\section*{Inductive coupling of two traces above a return plane}

Two parallel package traces run at height $h$ above a return plane, a lateral distance $d$ apart. One carries a current $I$ and is called the aggressor; the other is open and is called the victim. The aim is to derive, in two ways, the mutual inductance per unit length
\begin{equation}
M=\frac{\mu_0}{4\pi}\ln\left(1+\frac{4h^2}{d^2}\right),
\qquad
M\to\frac{\mu_0h^2}{\pi d^2}\quad (d/h\to\infty).
\label{eq:goal}
\end{equation}
Cover the text after each prompt marked \textbf{Predict}, write down your answer, then read on.

\subsection*{Common ground}

Let the plane be $y=0$ and let the traces run along $z$. The aggressor is a filament at $(x,y)=(0,h)$ with current $I$ along $+z$; the victim is a filament at $(d,h)$ with no current. Nothing depends on $z$, the permeability is $\mu_0$, and displacement current is left out. The field then follows from a vector potential with the single component $A(x,y)$ along $z$:
\begin{equation}
B_x=\frac{\partial A}{\partial y},\qquad
B_y=-\frac{\partial A}{\partial x},\qquad
\nabla^2A=-\mu_0I\,\delta(x)\,\delta(y-h).
\label{eq:poisson}
\end{equation}
The plane is a perfect conductor that the changing field does not enter, so $B_y=0$ at $y=0$. Hence $A$ is constant there, and we set this constant to zero. No external field is applied, so $A$ stays bounded far from the aggressor.

The victim and the plane below it form a loop. With its normal along $+x$, its flux per unit length is
\begin{equation}
\Phi'=\int_0^hB_x(d,y)\,dy=A(d,h),\qquad M=\frac{\Phi'}{I}.
\label{eq:flux}
\end{equation}

\textbf{Predict.} The victim has length $\ell$, is shorted to the plane at its far end and is open at its near end. What voltage appears at the opening?

Count $I$ positive from the near end to the far end. In Faraday's law the conductors and the short contribute no electric field along the path, so the gap supplies the whole circulation. The voltage of the trace relative to the plane is therefore
\begin{equation}
V=M\ell\,\frac{dI}{dt},
\label{eq:noise}
\end{equation}
provided that $I$ is the same along the whole length and the two-dimensional field holds up to the ends.

\subsection*{Route 1: an image current and a flux integral}

\textbf{Predict.} Which single filament below $y=0$ would cancel $B_y$ on the plane?

Place a current $-I$ at $(0,-h)$. For $y>0$ the two filaments together give
\begin{equation}
B_y=\frac{\mu_0I}{2\pi}\left[\frac{x}{x^2+(y-h)^2}-\frac{x}{x^2+(y+h)^2}\right],
\end{equation}
which vanishes at $y=0$. The image adds no source in the region $y>0$, and the potential of the pair tends to zero far away. Any other bounded solution would differ from this one by a harmonic function that vanishes on the plane. Continued as an odd function of $y$, that difference is bounded and harmonic everywhere, hence constant by Liouville's theorem, hence zero. The image field is the field above the plane.

\textbf{Predict.} Below the victim, do the aggressor and its image push flux through the loop in the same direction or in opposite directions?

The horizontal field on the line $x=d$ is
\begin{equation}
B_x(d,y)=\frac{\mu_0I}{2\pi}\left[\frac{h-y}{d^2+(h-y)^2}+\frac{h+y}{d^2+(h+y)^2}\right].
\label{eq:bx}
\end{equation}
Both terms are positive for $0<y<h$, so the contributions add. Their integrals from $0$ to $h$ are
\begin{equation}
\frac12\ln\frac{d^2+h^2}{d^2}
\qquad\mbox{and}\qquad
\frac12\ln\frac{d^2+4h^2}{d^2+h^2}.
\end{equation}
The factor $d^2+h^2$ cancels in the sum. Dividing the flux by $I$ gives
\begin{equation}
M=\frac{\mu_0}{2\pi}\cdot\frac12\ln\frac{d^2+4h^2}{d^2}
=\frac{\mu_0}{4\pi}\ln\left(1+\frac{4h^2}{d^2}\right).
\label{eq:route1}
\end{equation}

\textbf{Predict.} What power of $d$ remains when $d$ is large?

Put $u=4h^2/d^2$. For $u>0$ we have $1-u<1/(1+u)<1$, and integration from $0$ to $u$ yields
\begin{equation}
u-\frac{u^2}{2}<\ln(1+u)<u.
\end{equation}
With $M_{\mathrm{far}}=\mu_0u/(4\pi)=\mu_0h^2/(\pi d^2)$ this becomes
\begin{equation}
1-\frac{2h^2}{d^2}<\frac{M}{M_{\mathrm{far}}}<1.
\label{eq:bound}
\end{equation}
The ratio tends to 1 as $d/h\to\infty$, which proves the inverse-square law. The far form lies above $M$ at every finite spacing.

\subsection*{Route 2: Fourier modes along the plane}

This route starts again from Eq.~(\ref{eq:poisson}) and uses no image. Write
\begin{equation}
A(x,y)=\frac{1}{2\pi}\int_{-\infty}^{\infty}a(k,y)\,e^{ikx}\,dk,
\qquad
\frac{\partial^2a}{\partial y^2}-k^2a=-\mu_0I\,\delta(y-h).
\end{equation}

\textbf{Predict.} What shape does a mode have below the aggressor, and what shape above it?

Below, $a$ must vanish at $y=0$, so it is proportional to $\sinh(|k|y)$. Above, it must stay bounded, so it is proportional to $e^{-|k|y}$. At $y=h$ the mode is continuous and its slope jumps by $-\mu_0I$. These two conditions give
\begin{equation}
a=\frac{\mu_0I}{|k|}\,e^{-|k|h}\sinh(|k|y)\quad(y\le h),
\qquad
a=\frac{\mu_0I}{|k|}\,\sinh(|k|h)\,e^{-|k|y}\quad(y\ge h).
\label{eq:modes}
\end{equation}
Set $y=h$, use $M=A(d,h)/I$ and combine $k$ with $-k$:
\begin{equation}
M=\frac{\mu_0}{2\pi}\int_0^\infty g(k)\cos(kd)\,dk,
\qquad
g(k)=\frac{1-e^{-2kh}}{k}=\int_0^{2h}e^{-kt}\,dt.
\label{eq:spectrum}
\end{equation}

\textbf{Predict.} Which of the two integrals, over $k$ or over $t$, should be done first?

Take $k$ first, up to a finite limit $K$, where the order may be exchanged:
\begin{equation}
\int_0^Ke^{-kt}\cos(kd)\,dk=\frac{t}{t^2+d^2}
+e^{-Kt}\,\frac{d\sin(Kd)-t\cos(Kd)}{t^2+d^2}.
\label{eq:cut}
\end{equation}
The last term is at most $e^{-Kt}/d$ in magnitude. Its integral over $t$ is below $1/(Kd)$ and vanishes as $K\to\infty$. What remains is
\begin{equation}
M=\frac{\mu_0}{2\pi}\int_0^{2h}\frac{t\,dt}{t^2+d^2}
=\frac{\mu_0}{4\pi}\ln\left(1+\frac{4h^2}{d^2}\right),
\end{equation}
in agreement with Route 1.

\textbf{Predict.} Can the inverse-square law be read from $g(k)$ without the logarithm?

Integrate Eq.~(\ref{eq:spectrum}) by parts twice. Since $g$ and $g'$ vanish as $k\to\infty$,
\begin{equation}
\int_0^\infty g\cos(kd)\,dk=-\frac{g'(0)}{d^2}-\frac{1}{d^2}\int_0^\infty g''\cos(kd)\,dk .
\end{equation}
The integral form of $g$ gives $g'(0)=-\int_0^{2h}t\,dt=-2h^2$. It also shows that $g''$ is positive, with total integral $-g'(0)=2h^2$. Because $g''$ is integrable, the last cosine integral tends to zero as $d\to\infty$ by the Riemann--Lebesgue lemma. Therefore
\begin{equation}
M\to\frac{\mu_0}{2\pi}\cdot\frac{2h^2}{d^2}=\frac{\mu_0h^2}{\pi d^2}.
\end{equation}
The slope of the spectrum at $k=0$ fixes both the power and the prefactor.

\subsection*{Numbers for a pair of package traces}

Take a model pair with $h=30\ \mu$m and $\ell=5$ mm. The aggressor current rises linearly by 10 mA in 100 ps.

\textbf{Predict.} By what factor does the noise fall when $d$ doubles from 60 to 120 $\mu$m? Is it more or less than 4?

Equation~(\ref{eq:noise}) gives the following voltages during the ramp, with $V_{\mathrm{far}}$ computed from $M_{\mathrm{far}}$.

\begin{center}
\begin{tabular}{rrrr}
\hline
$d$ ($\mu$m) & $V$ (mV) & $V_{\mathrm{far}}$ (mV) & $V/V_{\mathrm{far}}$\\
\hline
60 & 34.7 & 50 & 0.693\\
120 & 11.2 & 12.5 & 0.893\\
240 & 3.03 & 3.12 & 0.970\\
480 & 0.775 & 0.781 & 0.992\\
\hline
\end{tabular}
\end{center}

The first doubling divides the noise by 3.11, less than 4. The last divides it by 3.91, closer to 4.

The voltage $V$ during the ramp is plotted against the spacing $d$ on logarithmic axes, together with $V_{\mathrm{far}}$, for $h=30\ \mu$m, $\ell=5$ mm and a current rise of 10 mA in 100 ps. The full result stays below the straight inverse-square line and approaches it as $d$ grows. At small spacing it bends away, because the logarithm rises much more slowly than $1/d^2$ as the traces move together.

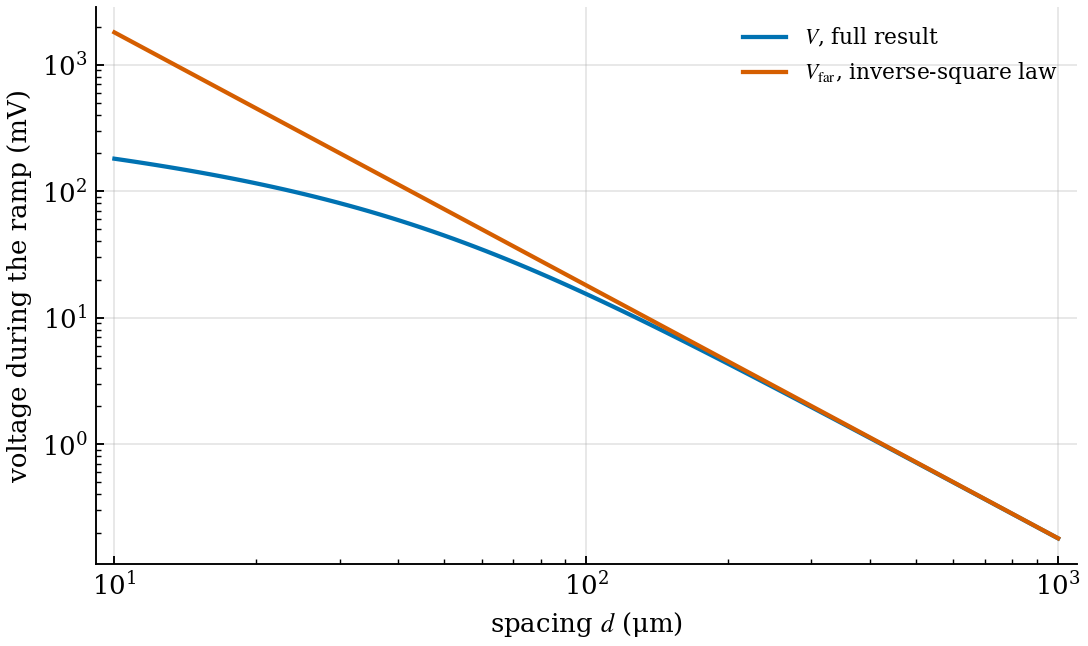

\textbf{Predict.} What spacing guarantees that $M$ lies less than 1\% below $M_{\mathrm{far}}$?

By Eq.~(\ref{eq:bound}) the relative shortfall is less than $2h^2/d^2$. Setting this bound equal to the tolerance $p$ gives $d=h\sqrt{2/p}$, here 424 $\mu$m.

\subsection*{What each route assumes}

\textbf{Both routes} take filaments, a flat and unbounded perfect plane, permeability $\mu_0$ throughout $y>0$, no current in the victim, no displacement current and no external field. The voltage formula adds a uniform current along $\ell$, a far-end short and the two-dimensional field up to the ends.

\textbf{Route 1} adds superposition of the fields of two filaments, and the uniqueness of the bounded potential that vanishes on the plane. Its far law rests on the two-sided bound for the logarithm.

\textbf{Route 2} adds that $A$ has a Fourier representation in $x$. Because the plane and the medium are unchanged by a shift along $x$, each $k$ obeys its own equation. Its far law rests on the finite slope $g'(0)$ and the integrability of $g''$.